# Coherence function of inelastically scattered electrons

## 1. Model, conventions, result

**Specimen.** Dilute defect centres in an ultrathin memory-oxide layer, as a model.

- The centres lie in the plane $z=0$ at positions $\mathbf R$. They are spread uniformly and independently, with areal density $n$.
- Each centre has a ground state $|0\rangle$ and three degenerate excited states $|\alpha\rangle$, $\alpha=x,y,z$, at energy $\hbar\omega$ above it.
- One electron of the centre, at displacement $\mathbf u$ from $\mathbf R$, makes the transition. Its dipole elements are $\langle\alpha|u_\beta|0\rangle=d\,\delta_{\alpha\beta}$, with $d$ a real length.
- The dielectric response of the host is left out of the model.

**Beam.** A plane wave of unit density travels along $+z$ with speed $v$ and wavenumber $k$. It interacts with the centres through the instantaneous Coulomb interaction, to first order. SI units; $C=e^2/4\pi\varepsilon_0$.

**Quantity sought.** Trace the joint state of beam and specimen over the specimen states with energy $\hbar\omega$. What remains is the density matrix $\rho(\mathbf x,\mathbf x')$ of the electrons that lost $\hbar\omega$, with $\mathbf x,\mathbf x'$ two-dimensional positions in a plane behind the layer.

**Result.** With $s=|\mathbf x-\mathbf x'|$ and $q_E=\omega/v$,

$$\rho(\mathbf x,\mathbf x')=\mathcal N\,K_0(q_E s),\qquad \mathcal N=8\pi n\left(\frac{Cd}{\hbar v}\right)^2,\qquad s>0 .$$

An aperture that passes transverse wavevectors $|\mathbf Q|<q_c$ replaces $K_0(q_Es)$ by

$$G_c(s)=\int_0^{q_c}\frac{Q\,J_0(Qs)}{Q^2+q_E^2}\,dQ,\qquad G_c(0)=\tfrac12\ln\!\left(1+\frac{q_c^2}{q_E^2}\right).$$

The function $K_0$ diverges logarithmically at $s=0$; $G_c$ is finite there.

## 2. Route A: mixed dynamic form factor

**A1. Outgoing wave.** Let the scattered electron have wavevector $\mathbf k'=(\mathbf Q,k_z')$. The wavevector given to the specimen is

$$\mathbf q=\mathbf k-\mathbf k'=(-\mathbf Q,q_z).$$

For $\hbar\omega$ small against the beam energy, $dE/dk=\hbar v$ gives $k-k'=\omega/v$. Dropping the recoil term $Q^2/2k$ leaves $q_z=q_E$.

Write $M=\hbar k/v$. The first Born wave for a transition potential $V(\mathbf r)$ is

$$\psi(\mathbf r)=-\frac{M}{2\pi\hbar^2}\int d^3r'\,\frac{e^{ik'|\mathbf r-\mathbf r'|}}{|\mathbf r-\mathbf r'|}\,V(\mathbf r')\,e^{ikz'} .$$

Behind the interaction region, Weyl's expansion applies:

$$\frac{e^{ik'r}}{r}=\frac{i}{2\pi}\int d^2Q\,\frac{e^{i\mathbf Q\cdot\mathbf x+ik_z'z}}{k_z'} .$$

Insert it and set $k_z'=k$ in the denominator (small angles, small loss):

$$\psi=\int\!\frac{d^2Q}{(2\pi)^2}\,e^{i\mathbf Q\cdot\mathbf x+ik_z'z}A(\mathbf Q),\qquad A(\mathbf Q)=-\frac{i}{\hbar v}\int d^3r\,e^{i\mathbf q\cdot\mathbf r}V(\mathbf r).$$

**A2. Transition amplitude.** The beam electron repels the electron of the centre with energy $C/|\mathbf r-\mathbf R-\mathbf u|$. Its Fourier integral is $(4\pi C/q^2)\,e^{i\mathbf q\cdot(\mathbf R+\mathbf u)}$. Terms independent of $\mathbf u$ drop out, because $|\alpha\rangle$ and $|0\rangle$ are orthogonal. Hence

$$A_{\alpha\mathbf R}(\mathbf Q)=-\frac{i}{\hbar v}\,\frac{4\pi C}{q^2}\,e^{-i\mathbf Q\cdot\mathbf R}\,\langle\alpha|e^{i\mathbf q\cdot\mathbf u}|0\rangle .$$

**A3. Form factor.** Define

$$S(\mathbf q,\mathbf q')=\sum_\alpha\langle\alpha|e^{i\mathbf q\cdot\mathbf u}|0\rangle\,\langle\alpha|e^{i\mathbf q'\cdot\mathbf u}|0\rangle^* .$$

To first order in $\mathbf u$, $\langle\alpha|e^{i\mathbf q\cdot\mathbf u}|0\rangle=i\,d\,q_\alpha$. Therefore

$$S(\mathbf q,\mathbf q')=d^2\,\mathbf q\cdot\mathbf q'=d^2(\mathbf Q\cdot\mathbf Q'+q_E^2).$$

**A4. Sum over centres.** Specimen states with different centres excited are orthogonal, so contributions from different $\mathbf R$ add in $\rho$, not in $\psi$. Averaging over uniform positions gives

$$n\int d^2R\,e^{-i(\mathbf Q-\mathbf Q')\cdot\mathbf R}=n(2\pi)^2\delta(\mathbf Q-\mathbf Q').$$

Lateral uniformity thus selects $\mathbf q=\mathbf q'$, where

$$\frac{S(\mathbf q,\mathbf q)}{q^4}=\frac{d^2}{Q^2+q_E^2}.$$

The propagation factor $e^{i[k_z'(\mathbf Q)-k_z'(\mathbf Q')]z}$ equals 1 at $\mathbf Q=\mathbf Q'$. Hence $\rho$ is the same in every plane behind the layer.

**A5. Back to position.** With the aperture in place,

$$\rho_c(s)=n\left(\frac{4\pi Cd}{\hbar v}\right)^2\int_{|\mathbf Q|<q_c}\frac{d^2Q}{(2\pi)^2}\,\frac{e^{i\mathbf Q\cdot(\mathbf x-\mathbf x')}}{Q^2+q_E^2}.$$

The angular integral of the exponential is $2\pi J_0(Qs)$. The prefactors combine to $8\pi n(Cd/\hbar v)^2=\mathcal N$, so $\rho_c=\mathcal N G_c$. Setting $J_0(0)=1$ gives the stated $G_c(0)$.

**A6. The part beyond the aperture.** For $s>0$ let

$$T(s)=\int_{q_c}^\infty\frac{Q\,J_0(Qs)}{Q^2+q_E^2}\,dQ .$$

Use $QJ_0(Qs)=\frac{d}{dQ}\left[QJ_1(Qs)/s\right]$ and integrate by parts:

$$T=-\frac{q_cJ_1(q_cs)}{s(q_c^2+q_E^2)}+\frac2s\int_{q_c}^\infty\frac{Q^2J_1(Qs)}{(Q^2+q_E^2)^2}\,dQ .$$

Since $|J_1|\le1$, the first term is at most $1/(q_cs)$ in magnitude and the second at most $2/(q_cs)$:

$$|T(s)|\le\frac{3}{q_cs}.$$

The integral up to infinity therefore converges, and $G_c\to G_\infty$ as $q_cs\to\infty$ at fixed $q_Es$.

**A7. The integral without aperture.** Because $G_\infty$ converges, a factor $e^{-\eta Q^2}$ with $\eta\to0^+$ leaves its value unchanged. This factor allows the order of integration to be exchanged after writing

$$\frac{1}{Q^2+q_E^2}=\int_0^\infty dt\,e^{-t(Q^2+q_E^2)} .$$

The Gaussian integral over the plane is

$$\int d^2Q\,e^{i\mathbf Q\cdot\mathbf s-tQ^2}=\frac{\pi}{t}\,e^{-s^2/4t} .$$

Divide by $2\pi$, the angular factor already taken out of $G$, and put $\tau=q_E^2t$:

$$G_\infty(s)=\frac12\int_0^\infty\frac{d\tau}{\tau}\,\exp\!\left(-\tau-\frac{(q_Es)^2}{4\tau}\right)=K_0(q_Es).$$

The last step is the integral representation of $K_0$. This completes route A.

## 3. Route B: fixed impact parameter and Green's identity

**B1. Frozen transverse position.** Drop the transverse kinetic energy while the electron passes the layer. The interaction is diagonal in $\mathbf x$, so each transverse position evolves by itself. An electron at $\mathbf x$ passes a centre at $\mathbf R$ on the line $\mathbf r(t)=(\mathbf b,vt)$, $\mathbf b=\mathbf x-\mathbf R$.

Expanding $C/|\mathbf r-\mathbf u|$ to first order in $\mathbf u$ gives the transition potential $V_\alpha=Cd\,r_\alpha/r^3$. Time-dependent perturbation theory then gives, with $z=vt$,

$$a_\alpha(\mathbf b)=-\frac{i}{\hbar}\int_{-\infty}^{\infty}dt\,e^{i\omega t}V_\alpha(\mathbf r(t))
=-\frac{iCd}{\hbar v}\int_{-\infty}^{\infty}dz\,e^{iq_Ez}\,\frac{r_\alpha}{(b^2+z^2)^{3/2}} .$$

**B2. Path integrals.** Start from

$$\int_{-\infty}^{\infty}\frac{e^{iq_Ez}}{\sqrt{b^2+z^2}}\,dz=2K_0(q_Eb),\qquad \frac{r_\alpha}{r^3}=-\partial_\alpha\frac1r .$$

For $\alpha=x,y$ the derivative acts on $b$. For $\alpha=z$ an integration by parts turns $-\partial_z$ into $iq_E$. With $u(\mathbf b)=K_0(q_Eb)$,

$$a_{x,y}=\frac{2iCd}{\hbar v}\,\partial_{x,y}u,\qquad a_z=\frac{2Cd}{\hbar v}\,q_E\,u .$$

The transverse amplitudes have magnitude proportional to $q_EK_1(q_Eb)$ times a direction cosine. The longitudinal one is proportional to $q_EK_0(q_Eb)$.

**B3. Density matrix as an overlap.** The excited state and its position $\mathbf R$ label orthogonal specimen states. Tracing over them leaves

$$\rho(\mathbf x,\mathbf x')=n\int d^2R\sum_\alpha a_\alpha(\mathbf x-\mathbf R)\,a_\alpha^*(\mathbf x'-\mathbf R).$$

Abbreviate $u=K_0(q_E|\mathbf R-\mathbf x|)$ and $w=K_0(q_E|\mathbf R-\mathbf x'|)$, with gradients taken in $\mathbf R$. Both gradients change sign relative to B2, so their product is unchanged:

$$\rho=n\left(\frac{2Cd}{\hbar v}\right)^2\int d^2R\,\left[\nabla u\cdot\nabla w+q_E^2\,u\,w\right].$$

**B4. Green's identity.** Away from $\mathbf x'$ the function $w$ obeys $\nabla^2w=q_E^2w$. Near $\mathbf x'$ its outward flux through a small circle of radius $\epsilon$ is

$$2\pi\epsilon\,\frac{dK_0(q_E\epsilon)}{d\epsilon}=-2\pi q_E\epsilon\,K_1(q_E\epsilon)\to-2\pi .$$

Both facts together read

$$(-\nabla^2+q_E^2)\,w=2\pi\,\delta(\mathbf R-\mathbf x').$$

Integrate the gradient term by parts. The boundary term at infinity vanishes because $K_0$ and $K_1$ decay exponentially. On a small circle around $\mathbf x$ it vanishes because $\epsilon\ln\epsilon\to0$. Thus, for $s>0$,

$$\int d^2R\,[\nabla u\cdot\nabla w+q_E^2uw]=\int d^2R\;u\,(-\nabla^2+q_E^2)w=2\pi K_0(q_Es).$$

Multiplying by $n(2Cd/\hbar v)^2$ gives $\rho=\mathcal N K_0(q_Es)$, with the same $\mathcal N$ as in route A.

**B5. Aperture in position space.** The aperture is the projector with kernel

$$P(\mathbf x)=\int_{|\mathbf Q|<q_c}\frac{d^2Q}{(2\pi)^2}\,e^{i\mathbf Q\cdot\mathbf x}=\frac{q_cJ_1(q_cx)}{2\pi x}.$$

It acts on both arguments of $\rho$. Since $\rho$ depends on $\mathbf x-\mathbf x'$, all three factors are convolutions and commute. With $P^2=P$, $P\rho P=P\rho$, so

$$G_c(s)=\int d^2y\,P(\mathbf s-\mathbf y)\,K_0(q_Ey).$$

Differentiate with respect to $q_c$, using $\partial P/\partial q_c=q_cJ_0(q_cx)/2\pi$:

$$\frac{\partial G_c}{\partial q_c}=\frac{q_c}{2\pi}\int d^2y\,J_0(q_c|\mathbf s-\mathbf y|)\,K_0(q_Ey).$$

The $J_0$ factor is regular and obeys $\nabla^2J_0=-q_c^2J_0$. Apply Green's identity to it and $K_0$:

$$2\pi J_0(q_cs)=(q_c^2+q_E^2)\int d^2y\,J_0(q_c|\mathbf s-\mathbf y|)\,K_0(q_Ey).$$

Hence $\partial G_c/\partial q_c=q_cJ_0(q_cs)/(q_c^2+q_E^2)$. Integrating from $G_c=0$ at $q_c=0$ reproduces the $G_c$ of Section 1.

## 4. Numbers for a model layer

**Meaning of the ratio.** Superpose the waves from $\mathbf x$ and $\mathbf x'$ with relative phase $\varphi$. The intensity is

$$I(\varphi)=2\rho_c(0)+2\rho_c(s)\cos\varphi ,$$

so the fringe visibility is $|G_c(s)|/G_c(0)$.

**Conditions.** Beam energy 30000 eV, loss 3 eV, collection half-angle $\beta=$ 0.002 rad. Assumed for the model centres: $d=$ 0.1 nm and $n=$ 10¹³ cm$^{-2}$.

**Kinematics.** With rest mass $m$ and beam energy $E_0$,

$$\gamma=1+\frac{E_0}{mc^2},\quad v=c\sqrt{1-\gamma^{-2}},\quad k=\frac{\gamma mv}{\hbar},\quad q_c=k\beta .$$

- $v/c=$ 0.328
- $q_E=$ 0.0463 nm$^{-1}$, so $1/q_E=$ 21.6 nm
- $q_c=$ 1.80 nm$^{-1}$, so $1/q_c=$ 0.555 nm
- $G_c(0)=$ 3.66

| $s$ (nm) | $K_0(q_Es)$ | $G_c(s)$ | visibility |
|---|---|---|---|
| 1 | 3.19 | 3.30 | 0.900 |
| 5 | 1.61 | 1.64 | 0.448 |
| 20 | 0.469 | 0.466 | 0.127 |
| 60 | 0.0450 | 0.0453 | 0.0124 |

The visibility passes one half between 1 nm and 5 nm. Both distances are shorter than $1/q_E$. So $1/q_E$, the decay length in $K_0$, is not the half-width of the visibility: the latter also depends on $q_c$ through $G_c(0)$.

The plot below shows $K_0(q_Es)$ and $G_c(s)$ against the separation on a logarithmic scale, at beam energy 30000 eV, loss 3 eV and collection half-angle 0.002 rad. Below $1/q_c$ the curve with aperture levels off towards $G_c(0)$ while $K_0$ keeps rising; at separations well above $1/q_c$ the two nearly coincide. The visibility is one half where $G_c$ crosses the horizontal line.

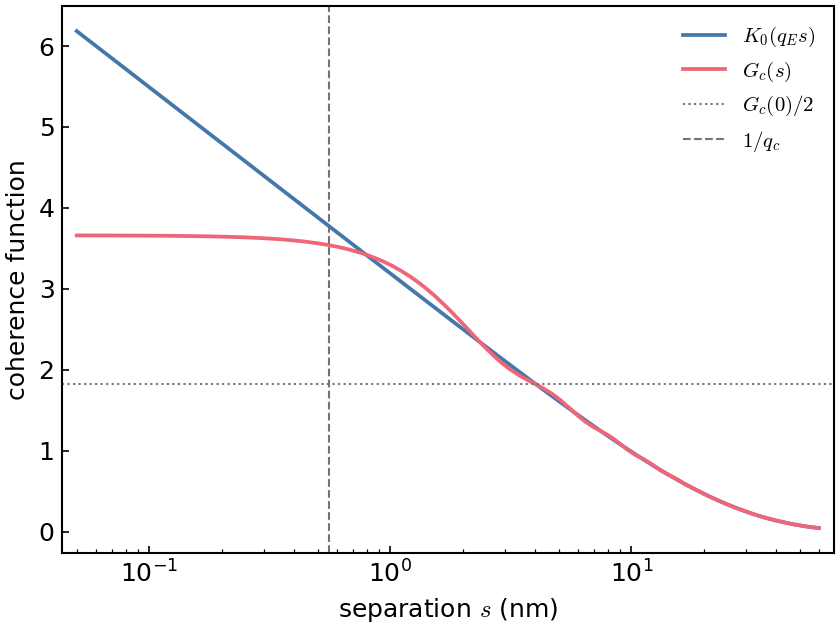

**Checks on the premises.**

- The fraction of electrons scattered into the aperture with this loss is $\mathcal NG_c(0)=$ 4.54 × 10⁻⁵. It is below one in a thousand, in line with first-order theory.
- At the aperture edge the dropped recoil term $q_c^2/2k$ is 0.039 of $q_E$.
- The length $1/q_c$ exceeds five times the assumed $d$.

## 5. What each route assumes

**Both routes**

- One loss per electron, treated to first order.
- Instantaneous, unscreened Coulomb interaction.
- Point-dipole transitions.
- A plane incident wave.
- Independent centres with uniform mean density.
- Three degenerate transitions of equal strength. This makes the form factor proportional to $\mathbf q\cdot\mathbf q'$.

**Route A**

- The Born wave with small scattering angles and $\hbar\omega$ small against the beam energy.
- A fixed longitudinal component $q_z=q_E$, without recoil.
- The dipole step is an expansion in $\mathbf q\cdot\mathbf u$, so it needs centres small against $1/q_c$.
- Uniformity enters as $\delta(\mathbf Q-\mathbf Q')$.

**Route B**

- A straight path at constant speed, with the transverse position frozen during the passage.
- The dipole step is an expansion in $u/r$, continued down to $b=0$ by the point-dipole model.
- Uniformity enters as the integral over $\mathbf R$ with constant weight.

**Where isotropy enters.** Suppose that $\alpha=z$ alone can be excited. In route A the numerator $Q^2+q_E^2$ becomes $q_E^2$. Differentiating $G_\infty=K_0(q_Es)$ with respect to $q_E$ gives

$$\int_0^\infty\frac{q_E^2\,Q\,J_0(Qs)}{(Q^2+q_E^2)^2}\,dQ=\frac{q_Es}{2}\,K_1(q_Es).$$

In route B this is the term $q_E^2uw$ taken alone. It tends to $\tfrac12$ as $s\to0$, so it needs no cutoff. Its visibility without an aperture is $q_Es\,K_1(q_Es)$, which is 0.634 at 20 nm; the isotropic centre with the aperture has 0.127 there.

The transverse transitions supply the remainder, $K_0(q_Es)-\tfrac12q_Es\,K_1(q_Es)$, and with it the logarithm at short distance. The $K_0$ law is the sum of both parts at equal dipole strength.